\section*{Broadening factor for CH$_3$ + CH$_3$ in N$_2$}

\subsection*{Problem}

Two methyl radicals form an energised adduct C$_2$H$_6^*$, which dissociates again or is stabilised by N$_2$. I define $k$ by setting the rate of formation of stabilised C$_2$H$_6$ equal to $k[\mathrm{CH_3}]^2$, and $k_\infty$ as its high-pressure limit. The broadening factor $F$ is defined by
\begin{equation}
\frac{k}{k_\infty}=F\,\frac{P_r}{1+P_r},\qquad P_r=\frac{k_0}{k_\infty},
\end{equation}
where $k_0$ is the low-pressure limiting form of $k$, proportional to the N$_2$ density.

I want a bound on $F$, its two asymptotic wings, and values at 300, 600 and 900 K for N$_2$ pressures of 0.1 Pa, 10⁵ Pa and 10⁷ Pa.

Premises and data:
\begin{itemize}
\item The radicals are thermal at temperature $T$, and N$_2$ is an ideal gas.
\item Collisions are strong: each one, at an energy-independent frequency $\omega$, takes the adduct permanently below the dissociation threshold $E_0$.
\item The dissociation rate depends on energy alone. I assume $k(E)=\kappa[(E-E_0)/\Delta]^n$ for $E>E_0$, with assumed values $n=2$, $\kappa=$ 10⁹ s$^{-1}$ and $\Delta=$ 100 meV.
\item The density of states $\rho(E)$ of the adduct is assumed constant above $E_0$.
\item The collision cross-section is assumed to be $\sigma=$ 0.6 nm$^2$. The masses are 30 amu for C$_2$H$_6$ and 28 amu for N$_2$.
\end{itemize}
The numbers below are therefore those of this model.

\subsection*{Solution}

\paragraph{From the steady state to an average.}
Let $R(E)$ be the rate of adduct formation per unit energy and $n_*(E)$ the adduct concentration per unit energy. In the steady state
\begin{equation}
R(E)=[\omega+k(E)]\,n_*(E).
\end{equation}
Stabilisation proceeds at the rate $\omega\int_{E_0}^{\infty} n_*\,dE$, so
\begin{equation}
k[\mathrm{CH_3}]^2=\int_{E_0}^{\infty}R(E)\,\frac{\omega}{\omega+k(E)}\,dE .
\end{equation}
Detailed balance gives $R(E)\propto k(E)f(E)$, with the Boltzmann weight $f(E)\propto\rho(E)e^{-E/k_BT}$. Since $R$ depends only on the thermal radicals, this also holds when the adduct is not in equilibrium with them. I write $\langle\cdot\rangle$ for the average over $E>E_0$ with normalised weight $f$. Dividing by the limit $\omega\to\infty$ gives
\begin{equation}
\frac{k}{k_\infty}=\frac{1}{\langle k(E)\rangle}\left\langle\frac{\omega\,k(E)}{\omega+k(E)}\right\rangle .
\end{equation}
For $\omega\to0$ the right-hand side tends to $\omega/\langle k(E)\rangle$, because $k(E)>0$ above threshold. Hence
\begin{equation}
P_r=\frac{\omega}{\langle k(E)\rangle}.
\end{equation}
With $x=k(E)/\langle k(E)\rangle$, so that $\langle x\rangle=1$,
\begin{equation}
\frac{k}{k_\infty}=\langle\varphi(x)\rangle,\qquad \varphi(x)=\frac{P_r x}{P_r+x}.
\end{equation}

\paragraph{The bound.}
The second derivative $\varphi''=-2P_r^2/(P_r+x)^3$ is negative, so $\varphi$ is concave. Jensen's inequality gives $\langle\varphi(x)\rangle\le\varphi(1)=P_r/(1+P_r)$, that is, $F\le1$.

I can also write the gap explicitly. Subtracting $\varphi$ from its tangent at $x=1$ gives
\begin{equation}
\varphi(1)+\varphi'(1)(x-1)-\varphi(x)=\frac{P_r^2(x-1)^2}{(1+P_r)^2(P_r+x)} .
\end{equation}
The linear term averages to zero. Dividing by $\varphi(1)$ leaves
\begin{equation}
1-F=\frac{P_r}{1+P_r}\left\langle\frac{(x-1)^2}{P_r+x}\right\rangle .
\end{equation}
This is non-negative, and it vanishes only if $x=1$ throughout the weighted energy range.

\paragraph{High-pressure wing.}
If $\langle k(E)^2\rangle$ is finite, $P_r/(P_r+x)\to1$ inside the average, and
\begin{equation}
1-F\sim\frac{\langle x^2\rangle-1}{P_r}
=\frac{1}{P_r}\left(\frac{\langle k(E)^2\rangle}{\langle k(E)\rangle^2}-1\right),\qquad P_r\to\infty .
\end{equation}

\paragraph{Low-pressure wing.}
Since $\varphi(x)=P_r-P_r^2/(P_r+x)$, I also have
\begin{equation}
1-F=(1+P_r)G-P_r,\qquad G=\left\langle\frac{P_r}{P_r+x}\right\rangle .
\end{equation}
Let $\epsilon=(E-E_0)/k_BT$ have the normalised density $w(\epsilon)$, bounded and continuous at $\epsilon=0$ with $w(0)>0$, and let $x=b\epsilon^n$ with $n>1$. Substituting $\epsilon=(P_r/b)^{1/n}y$ gives
\begin{equation}
G=\left(\frac{P_r}{b}\right)^{1/n}\int_0^\infty
\frac{w\!\left((P_r/b)^{1/n}y\right)}{1+y^n}\,dy .
\end{equation}
As $P_r\to0$, $w$ tends to $w(0)$ under the integral, and $\int_0^\infty dy/(1+y^n)=\pi/[n\sin(\pi/n)]$. Because $1/n<1$, the terms $P_r$ and $P_rG$ are of higher order than $G$. Thus
\begin{equation}
1-F\sim w(0)\,\frac{\pi}{n\sin(\pi/n)}\left(\frac{P_r}{b}\right)^{1/n},\qquad P_r\to0 .
\end{equation}

\paragraph{Model formulas.}
Constant $\rho$ gives $w=e^{-\epsilon}$. For $n=2$, $\langle\epsilon^2\rangle=2$ and $\langle\epsilon^4\rangle=24$, so
\begin{equation}
\langle k(E)\rangle=2\kappa\left(\frac{k_BT}{\Delta}\right)^2,\qquad
x=\frac{\epsilon^2}{2},\qquad \langle x^2\rangle=6 .
\end{equation}
The wings become
\begin{equation}
1-F\sim\frac{5}{P_r}\quad(P_r\to\infty),\qquad
1-F\sim\pi\sqrt{\frac{P_r}{2}}\quad(P_r\to0),
\end{equation}
and at any pressure
\begin{equation}
1-F=\frac{P_r}{1+P_r}\int_0^\infty e^{-\epsilon}\,
\frac{(\epsilon^2/2-1)^2}{P_r+\epsilon^2/2}\,d\epsilon .
\end{equation}
I evaluate this integral numerically after substituting $\epsilon=u^3$.

\paragraph{Collision frequency, with units.}
With reduced mass $\mu$, mean relative speed $\bar v$ and N$_2$ number density $N$,
\begin{equation}
\omega=\sigma\bar vN,\qquad
\bar v=\sqrt{\frac{8k_BT}{\pi\mu}},\qquad N=\frac{p}{k_BT}.
\end{equation}
At 600 K and 10⁵ Pa I obtain:
\begin{itemize}
\item $\mu=$ 14.5 amu and $\bar v=$ 937 m s$^{-1}$;
\item $N=$ 1.21 × 10²⁵ m$^{-3}$ and $\omega=$ 6.78 × 10⁹ s$^{-1}$;
\item $\langle k(E)\rangle=$ 5.35 × 10⁸ s$^{-1}$, and hence $P_r=$ 12.7, a pure number.
\end{itemize}
The integral then gives $F=$ 0.802 and $k/k_\infty=$ 0.743.

\paragraph{Results.}
The last column is the low-pressure wing at 0.1 Pa and the high-pressure wing at 10⁷ Pa.

\begin{center}
\begin{tabular}{llllll}
$T$/K & $p$/Pa & $P_r$ & $k/k_\infty$ & $1-F$ & wing\\ \hline
300 & 0.1 & 7.18 × 10⁻⁵ & 7.05 × 10⁻⁵ & 0.0181 & 0.0188\\
600 & 0.1 & 1.27 × 10⁻⁵ & 1.26 × 10⁻⁵ & 0.00775 & 0.00791\\
900 & 0.1 & 4.60 × 10⁻⁶ & 4.58 × 10⁻⁶ & 0.00470 & 0.00477\\
300 & 10⁵ & 71.8 & 0.929 & 0.0576 & ---\\
600 & 10⁵ & 12.7 & 0.743 & 0.198 & ---\\
900 & 10⁵ & 4.60 & 0.563 & 0.315 & ---\\
300 & 10⁷ & 7180 & 0.999 & 6.95 × 10⁻⁴ & 6.97 × 10⁻⁴\\
600 & 10⁷ & 1270 & 0.995 & 0.00389 & 0.00394\\
900 & 10⁷ & 460 & 0.987 & 0.0105 & 0.0109
\end{tabular}
\end{center}

In the six rows with a wing value, the asymptotic formula agrees with the integral within 5 per cent.

The full integral for $1-F$ is compared with the smaller of its two asymptotic wings as a function of $P_r$, for $n=2$ and constant $\rho$. The integral approaches the wings at both ends and has a broad maximum between them. Where the wings cross, at $P_r=$ 1.72, they lie far above it.

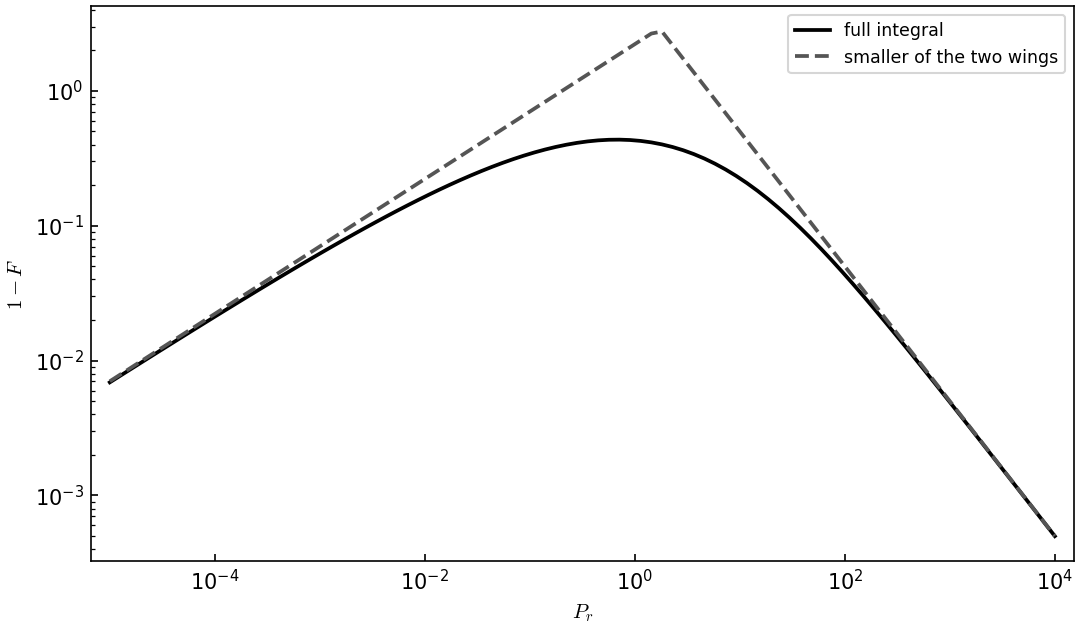

The temperature trend follows from $\omega\propto pT^{-1/2}$ and $\langle k(E)\rangle\propto T^2$, which give $P_r\propto pT^{-5/2}$. The low-pressure wing therefore varies as $p^{1/2}T^{-5/4}$ and the high-pressure wing as $p^{-1}T^{5/2}$. Between 300 and 900 K at fixed pressure, the former falls by a factor of 3.95, while the latter rises by a factor of 15.6.